# Splitting threshold of the amphoteric trap-capacitance peak

## Model and conventions

The interface between silicon and its gate dielectric carries $N$ identical centres per unit area. Each centre is amphoteric: it holds $n=0$, 1 or 2 electrons and is accordingly positive, neutral or negative. With $q>0$ the elementary charge, its states are as follows.

| Electrons $n$ | Charge | Energy | Degeneracy |
|---|---|---|---|
| 0 | $+q$ | $0$ | 1 |
| 1 | $0$ | $E_1$ | 2 (spin doublet) |
| 2 | $-q$ | $2E_1+U$ | 1 |

The first electron costs the energy $E_1$ and the second costs $E_1+U$. This defines the correlation energy $U$, which may have either sign. Degeneracies are counted separately and are not absorbed into $E_1$ or $U$.

The results hold under four premises:

- The centres do not interact with one another, and all see the same electrostatic potential.
- A centre has no states beyond those listed, and the two spin states have equal energy.
- $E_1$ and $U$ do not depend on temperature or bias.
- The centres stay in equilibrium with the silicon at temperature $T$ and Fermi level $E_F$, so the capacitance is the quasi-static one.

Both $E_1$ and $E_F$ are measured from the silicon valence-band edge at the interface. The surface potential $\psi_s$ is positive when the bands bend downward, so $dE_F=q\,d\psi_s$. With $Q_{it}$ the trapped charge per area, the trap capacitance per area is defined by

$$C_{it}=-\frac{dQ_{it}}{d\psi_s}.$$

Boltzmann's constant is written $k$.

## Problem 1. Occupation of one centre

Find the probabilities of the three charge states and the mean electron number as functions of $E_F$.

**Solution.** In the grand canonical ensemble, a charge state with $n$ electrons, energy $E$ and degeneracy $g$ has the weight $g\exp[(nE_F-E)/kT]$. The three weights add up to

$$Z=1+2\exp\left(\frac{E_F-E_1}{kT}\right)+\exp\left(\frac{2E_F-2E_1-U}{kT}\right).$$

Introduce the midpoint $E_m$ of the two addition energies, a reduced Fermi level $x$ and a correlation parameter $a$:

$$E_m=E_1+\frac U2,\qquad x=\frac{E_F-E_m}{kT},\qquad a=\exp\left(\frac{U}{2kT}\right).$$

The first exponent in $Z$ becomes $x+U/2kT$ and the second becomes $2x$. Hence

$$Z=1+2ae^{x}+e^{2x}=2e^{x}(a+\cosh x).$$

Dividing each weight by $Z$ gives the probability $p_n$ of holding $n$ electrons:

$$p_0=\frac{e^{-x}}{2(a+\cosh x)},\qquad p_1=\frac{a}{a+\cosh x},\qquad p_2=\frac{e^{x}}{2(a+\cosh x)}.$$

The probabilities sum to one, so the mean number $\bar n=p_1+2p_2$ equals $1+p_2-p_0$:

$$\bar n=1+\frac{\sinh x}{a+\cosh x}.\tag{1}$$

It tends to 0 for $x\to-\infty$ and to 2 for $x\to+\infty$. At $E_F=E_m$ it equals 1, and the layer of centres carries no net charge.

## Problem 2. The capacitance curve

Derive $C_{it}(E_F)$. Find its symmetry, its value at the midpoint and the area under it.

**Solution.** The trapped charge is $Q_{it}=qN(1-\bar n)$. Since $dx=q\,d\psi_s/kT$, the definition of the capacitance gives

$$C_{it}=\frac{q^2N}{kT}\,f(x),\qquad f(x)=\frac{d\bar n}{dx}.$$

Apply the quotient rule to (1). The numerator is $\cosh x\,(a+\cosh x)-\sinh^2x$, which reduces to $1+a\cosh x$. Therefore

$$C_{it}=\frac{q^2N}{kT}\,\frac{1+a\cosh x}{(a+\cosh x)^2}.\tag{2}$$

The curve is positive, is symmetric about $E_m$ and falls to zero on both sides. At the midpoint $\cosh x=1$, and

$$C_{\mathrm{mid}}=\frac{q^2N}{kT}\,\frac{1}{1+a}.\tag{3}$$

The area follows from the total change of $\bar n$:

$$\int_{-\infty}^{\infty}C_{it}\,dE_F=q^2N\int_{-\infty}^{\infty}\frac{d\bar n}{dx}\,dx=2q^2N.$$

Thus $U$ and $T$ change the shape of the curve while its area stays fixed at two electrons per centre.

## Problem 3. One peak or two

Find all maxima of (2) and the value of $U$ at which their number changes.

**Solution.** Put $y=\cosh x$, so that $y\ge1$ and $f=(1+ay)/(a+y)^2$. Then

$$\frac{df}{dy}=\frac{a(a+y)-2(1+ay)}{(a+y)^3}=\frac{a^2-2-ay}{(a+y)^3}.$$

Multiplying by $dy/dx=\sinh x$ gives

$$\frac{df}{dx}=\frac{a\sinh x\,(y_*-\cosh x)}{(a+\cosh x)^3},\qquad y_*=a-\frac2a.\tag{4}$$

The slope vanishes at $x=0$ and wherever $\cosh x=y_*$. The second condition has solutions away from the midpoint if $y_*>1$, and

$$y_*-1=\frac{(a-2)(a+1)}{a}.$$

Because $a$ is positive, the sign of $a-2$ decides between three cases.

- **$a<2$.** The factor $y_*-\cosh x$ is negative everywhere. The curve rises for $x<0$ and falls for $x>0$, so it has one peak, at $E_m$.
- **$a=2$.** The same factor is negative for every $x\neq0$, so there is still one peak. Its top is flat to second order: $f=\tfrac13-x^4/108+\dots$
- **$a>2$.** The factor is positive near $x=0$ and changes sign at $x=\pm x_*$, where $\cosh x_*=y_*$. The midpoint is now a minimum between two maxima.

The curvature at the midpoint, obtained from (4), changes sign at the same value of $a$:

$$f''(0)=\frac{a-2}{(1+a)^2}.$$

Setting $a=2$ in the definition of $a$ gives the splitting threshold

$$\boxed{U_c=2kT\ln2.}\tag{5}$$

The capacitance has one peak for $U\le U_c$, which includes every negative $U$, and two peaks for $U>U_c$. A centre with fixed positive $U$ therefore shows two peaks below the temperature

$$T_s=\frac{U}{2k\ln2}.\tag{6}$$

The constant in (5) depends on the spin doublet. A neutral state of degeneracy $g$ would turn the middle term of $Z$ into $gae^x$, which replaces $a$ by $ga/2$ in (2). The threshold would be $2kT\ln(4/g)$, twice as large for $g=1$ as for the doublet.

## Problem 4. Height of the split peaks and depth of the dip

For $a>2$, find the height $C_{\max}$ of each peak and the fractional dip $d=1-C_{\mathrm{mid}}/C_{\max}$ between them.

**Solution.** At either maximum $\cosh x=a-2/a$, so the two brackets in (2) become

$$1+a\cosh x_*=a^2-1,\qquad a+\cosh x_*=\frac{2(a^2-1)}{a}.$$

Dividing the first by the square of the second gives

$$\boxed{C_{\max}=\frac{q^2N}{kT}\,\frac{a^2}{4(a^2-1)},\qquad a>2.}\tag{7}$$

The last factor equals $1/[4(1-a^{-2})]$ and decreases as $a$ grows. At threshold it is $1/3$, which joins continuously to the single-peak height (3). For $a\to\infty$ it tends to $1/4$.

From (3) and (7), $C_{\mathrm{mid}}/C_{\max}=4(a-1)/a^2$. The fractional dip is then a perfect square:

$$d=\left(1-\frac2a\right)^2.\tag{8}$$

The dip opens quadratically in $a-2$. It reaches half the peak height when $2/a=1-1/\sqrt2$, that is, at $a=4+2\sqrt2$. The corresponding temperature is

$$T_{1/2}=\frac{U}{2k\ln(4+2\sqrt2)}.\tag{9}$$

## Problem 5. Peak separation and parameter extraction

Find the separation $\Delta$ of the peaks on the $E_F$ axis. Compare it with the spacing of the two charge-transition levels, defined as the Fermi levels at which neighbouring charge states are equally probable. Then recover $U$ and $N$ from $\Delta$ and $C_{\max}$.

**Solution.** The peaks lie at $E_m\pm kTx_*$, so

$$\Delta=2kT\,\operatorname{arcosh}\left(a-\frac2a\right).\tag{10}$$

By Problem 1, $p_0=p_1$ at $x=-\ln2a$ and $p_1=p_2$ at $x=+\ln2a$. The transition levels are therefore separated by

$$\Delta_t=2kT\ln(2a)=U+2kT\ln2.$$

Since $e^{x_*}<2\cosh x_*<2a$, the peaks lie between the transition levels, and $\Delta<\Delta_t$. The separation starts from zero at threshold. For $a\to\infty$ the ratio $e^{x_*}/2a$ tends to one, so the peaks approach the transition levels.

To invert (10), form $y_*=\cosh(\Delta/2kT)$ and solve $a^2-y_*a-2=0$ for its positive root. Together with (7) this gives

$$a=\frac{y_*+\sqrt{y_*^2+8}}{2},\qquad U=2kT\ln a,\qquad N=\frac{4kT\,C_{\max}}{q^2}\left(1-\frac1{a^2}\right).\tag{11}$$

## Problem 6. The 30 meV centre cooled to 77 K

A model interface has an assumed correlation energy of 30 meV and an assumed density of 1.0 × 10¹¹ centres per cm². It is cooled from 300 K to 77 K, with equilibrium maintained at both temperatures.

(a) Describe the curve before cooling and find the temperature at which it splits.

(b) Find the positions and heights of the peaks at 77 K, and the dip between them.

(c) Find the error made by reading the peak separation as $U$.

**Solution.**

(a) At 300 K the threshold (5) is 35.8 meV, which exceeds $U$. Equivalently, $a$ is 1.79, below 2. There is one peak, at $E_m$, and (3) gives its height as 0.222 µF/cm².

By (6) the peak splits on cooling through 251 K. By (9) the dip reaches half the peak height at 90.6 K.

(b) At 77 K the thermal energy $kT$ is 6.64 meV and the threshold has fallen to 9.20 meV. The correlation energy is 3.26 times the threshold, and $a$ is 9.59, so there are two peaks.

Equation (10) places them 19.4 meV on either side of $E_m$, a separation of 38.9 meV. The transition levels are 39.2 meV apart.

The capacitance scale $q^2N/kT$ is 2.41 µF/cm², and the factor $a^2/[4(a^2-1)]$ is 0.2527. By (7), each peak has a height of 0.610 µF/cm². The midpoint value (3) is 0.228 µF/cm², so the dip (8) is 62.6 % of the peak height. It is deeper than one half, as required by $T<T_{1/2}$.

The single peak at 300 K becomes flat-topped at $T_s$ and has split into two taller, narrower peaks by $T_{1/2}$, as the plot of (2) against $E_F-E_m$ shows for $U=$ 30 meV and $N=$ 1.0 × 10¹¹ cm⁻². At 77 K the dip is deeper still, and the maxima lie outside the marked positions $\pm U/2$.

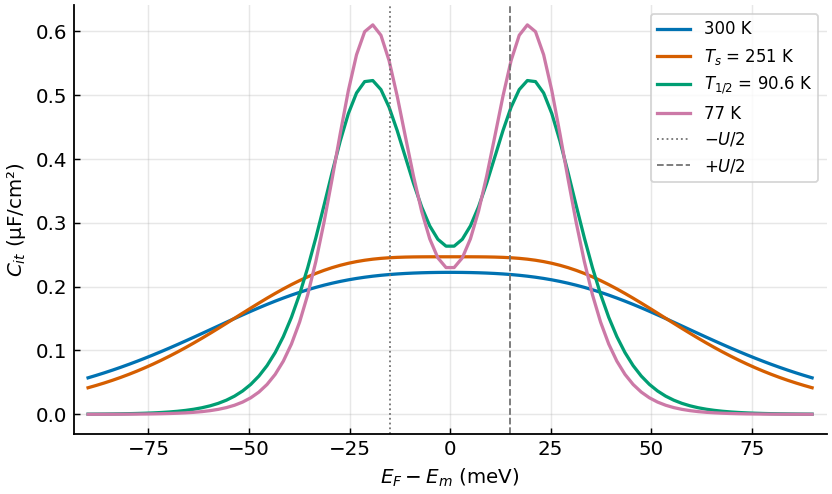

(c) Reading the separation of 38.9 meV as the correlation energy overestimates $U$ by 30 %. Inserting the same separation and the peak height of 0.610 µF/cm² into (11) returns the model's parameters: a correlation energy of 30 meV and a density of 1.0 × 10¹¹ centres per cm².